\section*{Saturation of Frenkel pairs by spontaneous recombination}

An atom knocked off its site during implantation leaves a vacancy and becomes an interstitial; the two together are a Frenkel pair. We derive the concentration of pairs as a function of ion fluence for defects that cannot move, but that annihilate when a vacancy and an interstitial are created close enough to each other. At each paragraph headed \emph{Predict}, write down an answer before reading on.

\subsection*{Premises and notation}

The fluence $\Phi$ is the number of ions that have entered the target per unit area. A sample of volume $\Omega$ contains $N_V$ vacancies and $N_I$ interstitials. Angle brackets denote an average over the random histories of defect production up to a given fluence.

\begin{description}
\item[P1, sample.] The sample is a uniform continuum in a large cube with periodic boundaries. It has one kind of point-like vacancy and one kind of point-like interstitial, and it holds neither at $\Phi=0$. The implanted atoms take no part in the reactions.
\item[P2, production.] Pairs are created one at a time, as a Poisson process in $\Phi$, with a mean number $P\Omega\,d\Phi$ in the interval $d\Phi$ and with $P$ constant. Each of the two new defects, taken by itself, is uniformly distributed over the sample, independently of the defects already present. The two partners are more than a distance $r$ apart; pairs born closer than this are not counted in $P$.
\item[P3, immobility.] A defect stays where it was created until it is annihilated under P4.
\item[P4, spontaneous recombination.] A new defect that lies within the distance $r$ of one or more existing defects of the opposite kind annihilates at once with the nearest of them. Defects of the same kind do not react.
\item[P5, non-overlapping volumes.] When the volume covered by the spheres of radius $r$ around the defects of one kind is computed, the overlaps of these spheres with one another are set to zero.
\end{description}

The sphere around a defect is its recombination volume, which has the same size for both kinds:
\begin{equation}
v=\frac{4\pi}{3}r^{3}.
\label{eq:v}
\end{equation}
Premises P1--P4 define a random process. Premise P5 is an additional approximation, and we postpone its use so that its effect can be isolated.

\paragraph{Predict.} What is the dimension of $P$, and what does the product $vP\Phi$ count?

\medskip
The product $P\Phi$ is a number of pairs per volume and $\Phi$ is a number of ions per area, so $P$ is an inverse length: the number of pairs produced per ion and per unit depth. The product $vP\Phi$ is therefore dimensionless. It is the mean number of pairs produced so far in a region of size $v$, whether or not they have survived.

\subsection*{Step 1: the bookkeeping of one event}

\paragraph{Predict.} One new pair is created in a sample that already holds defects. By how much can the number of vacancies change? Can it fall?

\medskip
Define two indicators. Let $a=1$ if the new vacancy lands in the sphere of at least one existing interstitial, and $a=0$ otherwise. Let $b=1$ if the new interstitial lands in the sphere of at least one existing vacancy, and $b=0$ otherwise. The new partners cannot annihilate each other, by P2. Nor do they compete for an old defect, since one seeks an interstitial and the other a vacancy. There are thus four outcomes.

\begin{center}
\begin{tabular}{cclc}
$a$ & $b$ & Outcome & Change in $N_V$ and in $N_I$\\
\hline
0 & 0 & both new defects stay & $+1$\\
1 & 0 & an old interstitial goes, the new one stays & $0$\\
0 & 1 & an old vacancy goes, the new one stays & $0$\\
1 & 1 & an old defect of each kind goes, no new one stays & $-1$
\end{tabular}
\end{center}

The last row shows that producing a pair can lower the damage. To collect the rows in one formula, note that the vacancies gain the new vacancy if $a=0$ and lose an old one if $b=1$. The same reasoning with the roles exchanged applies to the interstitials:
\begin{equation}
\Delta N_V=(1-a)-b,\qquad \Delta N_I=(1-b)-a .
\label{eq:event}
\end{equation}
The two changes are equal. Both numbers start from zero, so $N_V=N_I$ after every event. We call this common value $N$ and define the mean pair concentration
\begin{equation}
n=\frac{\langle N\rangle}{\Omega}.
\label{eq:n}
\end{equation}
With this convention the vacancy concentration is $n$, the interstitial concentration is $n$, and the total defect concentration is $2n$.

No further reaction follows the event. Suppose that beforehand no vacancy lay within $r$ of an interstitial, as is true of the empty sample. The old defects have not moved, a surviving new defect is farther than $r$ from every old defect of the opposite kind, and the new partners are farther than $r$ from each other. The supposition therefore holds again afterwards, and by induction it holds after every event.

\subsection*{Step 2: the average over positions}

Let $f_I$ be the mean fraction of the sample that lies inside at least one interstitial sphere, and let $f_V$ be the corresponding fraction for the vacancy spheres. By P2 the new vacancy is uniformly distributed and independent of the existing arrangement. For a given arrangement, the probability that it lands in the region covered by interstitial spheres is thus the volume of that region divided by $\Omega$. The same holds for the new interstitial and the vacancy spheres. Averaging over arrangements gives
\begin{equation}
\langle a\rangle=f_I,\qquad \langle b\rangle=f_V .
\label{eq:ab}
\end{equation}

\paragraph{Predict.} The positions of the two new partners may be correlated with each other, so $a$ and $b$ need not be independent. Must we know this correlation to find the mean change of $N$?

\medskip
Let $q$ be the probability that $a=b=1$. The outcome $a=1$, $b=0$ then has probability $f_I-q$, and the outcome $a=0$, $b=1$ has probability $f_V-q$. The four probabilities add up to one, so the probabilities of a gain, of no change and of a loss are
\begin{equation}
p_{+}=1-f_I-f_V+q,\qquad p_{0}=f_I+f_V-2q,\qquad p_{-}=q .
\label{eq:probs}
\end{equation}
The mean change per event is
\begin{equation}
\langle\Delta N\rangle=p_{+}-p_{-}=1-f_I-f_V .
\label{eq:mean}
\end{equation}
The joint probability $q$ has cancelled. At given covered fractions, a correlation that makes double captures more frequent makes double survivals more frequent by the same amount.

\subsection*{Step 3: from events to fluence}

By P2, one event occurs in the interval $d\Phi$ with probability $P\Omega\,d\Phi$, to first order and independently of the state of the sample. The probability of two or more events is of order $d\Phi^{2}$. The mean number of pairs therefore changes by $P\Omega\,d\Phi\,\langle\Delta N\rangle$ to first order. Divide by $\Omega\,d\Phi$, let $d\Phi$ tend to zero, and use Eqs.~\eqref{eq:n} and \eqref{eq:mean}:
\begin{equation}
\frac{dn}{d\Phi}=P\,(1-f_I-f_V).
\label{eq:balance}
\end{equation}
This balance follows from P1--P4 alone. It is not yet a closed equation for $n$, because the covered fractions depend on how the defects are arranged.

\subsection*{Step 4: closing the equation}

\paragraph{Predict.} Use P5 to express $f_I$ and $f_V$ through $n$. At what concentration does the growth stop: $1/v$, $1/(2v)$ or $1/(4v)$?

\medskip
With the overlaps set to zero, the $N$ spheres of one kind cover the volume $Nv$. Dividing by $\Omega$ and averaging gives
\begin{equation}
f_I=f_V=vn .
\label{eq:closure}
\end{equation}
An overlap between a vacancy sphere and an interstitial sphere needs no correction, because each of the two fractions refers to spheres of a single kind. Substitution in Eq.~\eqref{eq:balance} gives the rate equation
\begin{equation}
\frac{dn}{d\Phi}=P\,(1-2vn).
\label{eq:rate}
\end{equation}
The growth stops at $vn=1/2$, where the spheres of each kind cover half of the sample.

The factor 2 can be checked by following the vacancies separately. New vacancies escape capture and are added at the rate $P(1-vn)$ per unit volume and fluence. Old vacancies are removed by new interstitials at the rate $Pvn$. The difference is Eq.~\eqref{eq:rate}: one term $vn$ is blocked production, and the other is destruction of existing damage.

\paragraph{Predict.} Suppose that $a$ and $b$ are independent. Both new defects then survive with probability $(1-vn)^2$. Why is the growth rate not $P(1-vn)^2$?

\medskip
That expression counts the first row of the table and omits the last. For independent indicators $q=(vn)^2$, and Eq.~\eqref{eq:probs} gives
\begin{equation}
p_{+}-p_{-}=(1-vn)^2-(vn)^2=1-2vn .
\label{eq:independent}
\end{equation}
The losses cancel the quadratic term. At $vn=1/2$ a quarter of the events add a pair, a quarter remove one, and the remaining half replace one defect by another of the same kind. The constant concentration is thus a balance of continuing gains and losses.

\subsection*{Step 5: integration}

\paragraph{Predict.} Sketch the solution of Eq.~\eqref{eq:rate}. What is its initial slope, and at what fluence does its initial tangent reach the final level?

\medskip
Move the term in $n$ to the left and multiply by the integrating factor $e^{2vP\Phi}$. Since $v$ and $P$ are constant, the left side becomes a derivative:
\begin{equation}
\frac{d}{d\Phi}\left(n\,e^{2vP\Phi}\right)=P\,e^{2vP\Phi}.
\label{eq:factor}
\end{equation}
Integrate from zero to $\Phi$, with $n(0)=0$ from P1:
\begin{equation}
n\,e^{2vP\Phi}=\frac{e^{2vP\Phi}-1}{2v}.
\end{equation}
Division by the exponential gives the result, valid under P1--P5:
\begin{equation}
\boxed{\,n(\Phi)=\frac{1-e^{-2vP\Phi}}{2v}\,}
\label{eq:result}
\end{equation}
It can be written as $n=n_s\,(1-e^{-\Phi/\Phi_c})$, with the saturation concentration and the characteristic fluence
\begin{equation}
n_s=\frac{1}{2v},\qquad \Phi_c=\frac{1}{2vP}.
\label{eq:scales}
\end{equation}
The concentration rises monotonically and approaches $n_s$ from below. The fractions in Eq.~\eqref{eq:closure} therefore stay below $1/2$ and are admissible as probabilities. The initial slope is $P$, and the initial tangent $n=P\Phi$ reaches $n_s$ at $\Phi=\Phi_c$.

\subsection*{Step 6: consequences}

\paragraph{Predict.} What happens to the curve $n(\Phi)$ if $P$ is doubled? What happens if the same fluence is delivered in half the time?

\medskip
By Eq.~\eqref{eq:scales}, doubling $P$ halves $\Phi_c$ and leaves $n_s$ unchanged. The duration of the implantation does not appear in Eq.~\eqref{eq:result}, because under P3 and P4 nothing happens between events. At fixed $v$ and $P$ the curve is thus independent of the ion flux.

Expanding the exponential shows how recombination first enters:
\begin{equation}
n=P\Phi\left[1-vP\Phi+\tfrac{2}{3}(vP\Phi)^2-\dots\right].
\label{eq:series}
\end{equation}
The ratio $\eta$ of pairs present to pairs produced, and the fluence $\Phi_u$ at which $n$ reaches a fraction $u$ of $n_s$, follow from Eq.~\eqref{eq:result}:
\begin{equation}
\eta=\frac{n}{P\Phi}=\frac{1-e^{-\Phi/\Phi_c}}{\Phi/\Phi_c},\qquad
\Phi_u=\Phi_c\ln\frac{1}{1-u}.
\label{eq:eta}
\end{equation}
By Eq.~\eqref{eq:rate}, a plot of $dn/d\Phi$ against $n$ is a straight line. It meets the vertical axis at $P$ and the horizontal axis at $1/(2v)$, so one damage curve determines the two parameters separately.

To describe a depth profile, add the premise that each depth $z$ behaves as a uniform sample with its own production rate, and take that rate to be Gaussian:
\begin{equation}
P(z)=P_0\exp\left[-\frac{(z-z_0)^2}{2\sigma^2}\right].
\label{eq:gauss}
\end{equation}
The peak depth $z_0$ is taken large enough for both half-maximum points of the damage to lie inside the target.

\paragraph{Predict.} Does the damage profile keep its width as the fluence grows?

\medskip
Put $s=2vP_0\Phi$. The peak concentration is $n_s(1-e^{-s})$. The concentration has half this value where the ratio $g=P(z)/P_0$ satisfies $1-e^{-sg}=(1-e^{-s})/2$. Solving for $g$ and inverting Eq.~\eqref{eq:gauss} gives the full width at half maximum $W$:
\begin{equation}
g=\frac{1}{s}\ln\frac{2}{1+e^{-s}},\qquad W=2\sigma\sqrt{2\ln(1/g)} .
\label{eq:width}
\end{equation}
The product $sg$ vanishes at $s=0$ and has the derivative $1/(1+e^{s})$. Hence $g$ is the mean of this decreasing function over the interval from $0$ to $s$, and it falls steadily from its initial value $1/2$. The width starts at $W_0=2\sigma\sqrt{2\ln 2}$, the width of $P(z)$, and grows with fluence as the peak saturates ahead of the flanks.

\subsection*{Step 7: the part played by the non-overlap premise}

\paragraph{Predict.} Premise P4 lets two vacancies lie arbitrarily close together, so their spheres can overlap. If P5 is dropped, does the mean concentration lie above or below Eq.~\eqref{eq:result}?

\medskip
Return to a uniform sample. In this step write $n_*$ for the expression in Eq.~\eqref{eq:result} and $n$ for the mean concentration under P1--P4. The volume of a union of spheres cannot exceed the sum of their volumes, so $f_I\le vn$ and $f_V\le vn$. The quantity $D=2vn-f_I-f_V$ is therefore non-negative, and Eq.~\eqref{eq:balance} becomes
\begin{equation}
\frac{dn}{d\Phi}=P\,(1-2vn)+PD .
\end{equation}
The integrating factor of Eq.~\eqref{eq:factor} now gives
\begin{equation}
n(\Phi)=n_*(\Phi)+P\int_0^{\Phi}e^{-2vP(\Phi-\Phi')}\,D(\Phi')\,d\Phi'\;\ge\; n_*(\Phi).
\label{eq:lower}
\end{equation}
Thus Eq.~\eqref{eq:result} is a lower bound for the process P1--P4 at every fluence: overlapping spheres present a smaller target to new defects.

An upper bound follows from Eq.~\eqref{eq:balance}, whose right side is at most $P$, so that $n\le P\Phi$. Also, integrating $e^{-y}\ge 1-y$ from $y=0$ to $y=2vP\Phi$ gives $n_*\ge P\Phi(1-vP\Phi)$. Together these inequalities read
\begin{equation}
P\Phi\,(1-vP\Phi)\le n_*\le n\le P\Phi .
\label{eq:bounds}
\end{equation}
The error caused by P5 is consequently at most the fraction $vP\Phi$ of the produced concentration $P\Phi$.

\paragraph{Predict.} Replace P5 by a different approximation, in which the defects of each kind are treated as independently and uniformly placed. Is the saturation level still $1/(2v)$?

\medskip
A given point now avoids each of the $n\Omega$ spheres of one kind with probability $1-v/\Omega$. It avoids all of them with probability $(1-v/\Omega)^{n\Omega}$, which tends to $e^{-vn}$ for large $\Omega$. Write $n_R$ for the concentration in this random-placement approximation. Both covered fractions equal $1-e^{-vn_R}$, and Eq.~\eqref{eq:balance} becomes
\begin{equation}
\frac{dn_R}{d\Phi}=P\left(2e^{-vn_R}-1\right).
\end{equation}
The substitution $Y=e^{vn_R}$ turns this into $dY/d\Phi=vP(2-Y)$ with $Y(0)=1$. The solution is $Y=2-e^{-vP\Phi}$, so
\begin{equation}
n_R=\frac{1}{v}\ln\left(2-e^{-vP\Phi}\right).
\label{eq:random}
\end{equation}
This saturates at $(\ln 2)/v$, which is $2\ln 2=1.39$ times $n_s$. In both approximations the growth stops when the spheres of each kind cover half of the sample, but they assign different concentrations to that coverage. The value $1/(2v)$ therefore belongs to P5.

\subsection*{Numerical illustration: silicon into GaN at $15$ K}

Let GaN be implanted with silicon ions at $T=15$ K, with a constant flux $j=1.0 \times 10^{12}\ \mathrm{cm^{-2}\,s^{-1}}$, to a final fluence $\Phi_f=2.0 \times 10^{14}\ \mathrm{cm^{-2}}$. The implantation lasts $t=\Phi_f/j=200$ s. We represent the layer by a model that obeys P1--P5 at each depth and does not distinguish gallium from nitrogen defects. Its assumed parameters are
\begin{itemize}
\item a recombination radius $r=0.5$ nm;
\item a peak production rate $P_0=2$ pairs per ion and per nm;
\item a Gaussian depth parameter $\sigma=40$ nm;
\item an atomic density $N_{\mathrm{at}}=9.0 \times 10^{22}\ \mathrm{cm^{-3}}$;
\item a migration barrier $E_m=0.2$ eV for both defects.
\end{itemize}
The results below rest on these assumed values and are those of the model, not measured properties of GaN.

First test P3. Assume a thermal hop rate $\nu\exp(-E_m/k_BT)$ with an attempt frequency $\nu=k_B\Theta_D/h$, where $k_B$ is the Boltzmann constant and $h$ the Planck constant. The compiled Debye temperature of GaN, $\Theta_D=600$ K (Ioffe Institute), gives $\nu=1.25 \times 10^{13}\ \mathrm{s^{-1}}$. A defect present throughout the implantation makes on average $\nu t\exp(-E_m/k_BT)$ hops, which is less than one if
\begin{equation}
E_m>k_BT\ln(\nu t)=0.0458\ \mathrm{eV}.
\end{equation}
The assumed barrier exceeds this threshold and gives a mean of $1.6 \times 10^{-52}$ hops, so the model is consistent with P3.

\paragraph{Predict.} Estimate $n_s$ and $\Phi_c$ at the peak of the profile. Will more or less than half of the pairs produced there be present at the end?

\medskip
Equation~\eqref{eq:v} gives $v=0.524\ \mathrm{nm^3}$, the volume of about $47$ atoms. Equation~\eqref{eq:scales} with $P=P_0$ then gives
\begin{equation}
n_s=9.55 \times 10^{20}\ \mathrm{cm^{-3}},\qquad \Phi_c=4.77 \times 10^{13}\ \mathrm{cm^{-2}}.
\end{equation}
At saturation $1.06$ percent of the atomic sites are vacant. By Eq.~\eqref{eq:eta}, the fraction $u=0.9$ of this level is reached at $\Phi_u=1.10 \times 10^{14}\ \mathrm{cm^{-2}}$. Equations~\eqref{eq:result} and \eqref{eq:eta} give the build-up at the peak:

\begin{center}
\begin{tabular}{ccccc}
$\Phi$ ($\mathrm{cm^{-2}}$) & $P_0\Phi$ ($\mathrm{cm^{-3}}$) & $n$ ($\mathrm{cm^{-3}}$) & $n/n_s$ & $\eta$\\
\hline
$1.0 \times 10^{13}$ & $2.00 \times 10^{20}$ & $1.80 \times 10^{20}$ & $0.189$ & $0.902$\\
$5.0 \times 10^{13}$ & $1.00 \times 10^{21}$ & $6.20 \times 10^{20}$ & $0.649$ & $0.620$\\
$1.0 \times 10^{14}$ & $2.00 \times 10^{21}$ & $8.37 \times 10^{20}$ & $0.877$ & $0.419$\\
$2.0 \times 10^{14}$ & $4.00 \times 10^{21}$ & $9.40 \times 10^{20}$ & $0.985$ & $0.235$
\end{tabular}
\end{center}

At the final fluence the pairs present at the peak amount to less than a quarter of those produced there. The last doubling of the fluence raises the peak concentration by $12.3$ percent. By Eq.~\eqref{eq:width} with $s=4.19$, the damage profile widens over the whole implantation from its initial width $W_0=94.2$ nm to $W=153$ nm.

Random placement, Eq.~\eqref{eq:random}, would give a final peak concentration of $1.20 \times 10^{21}\ \mathrm{cm^{-3}}$, which lies between the bounds $n_*$ and $P_0\Phi_f$ of Eq.~\eqref{eq:bounds}. With non-overlapping volumes the model ends at $9.40 \times 10^{20}\ \mathrm{cm^{-3}}$, or $98.5$ percent of the saturation concentration $1/(2v)$.

The fluence $\Phi$ runs from zero to beyond $\Phi_f$ in the figure, which shows the peak concentration in both approximations for $r=0.5$ nm and $P_0=2$ pairs per ion and per nm. Both curves start along the tangent $P_0\Phi$, which reaches $n_s$ at $\Phi_c=4.77 \times 10^{13}\ \mathrm{cm^{-2}}$. They separate as the overlap of spheres becomes important: $n_*$ levels off at $n_s=1/(2v)$, while $n_R$ approaches, more slowly, a level $1.39$ times as high.

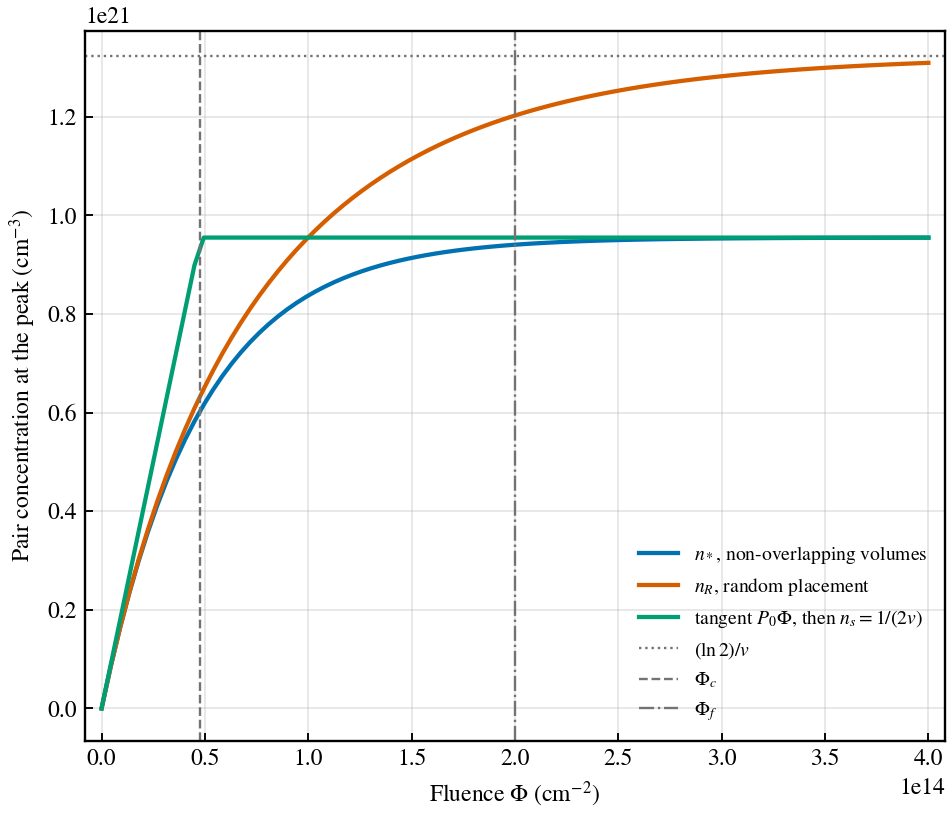

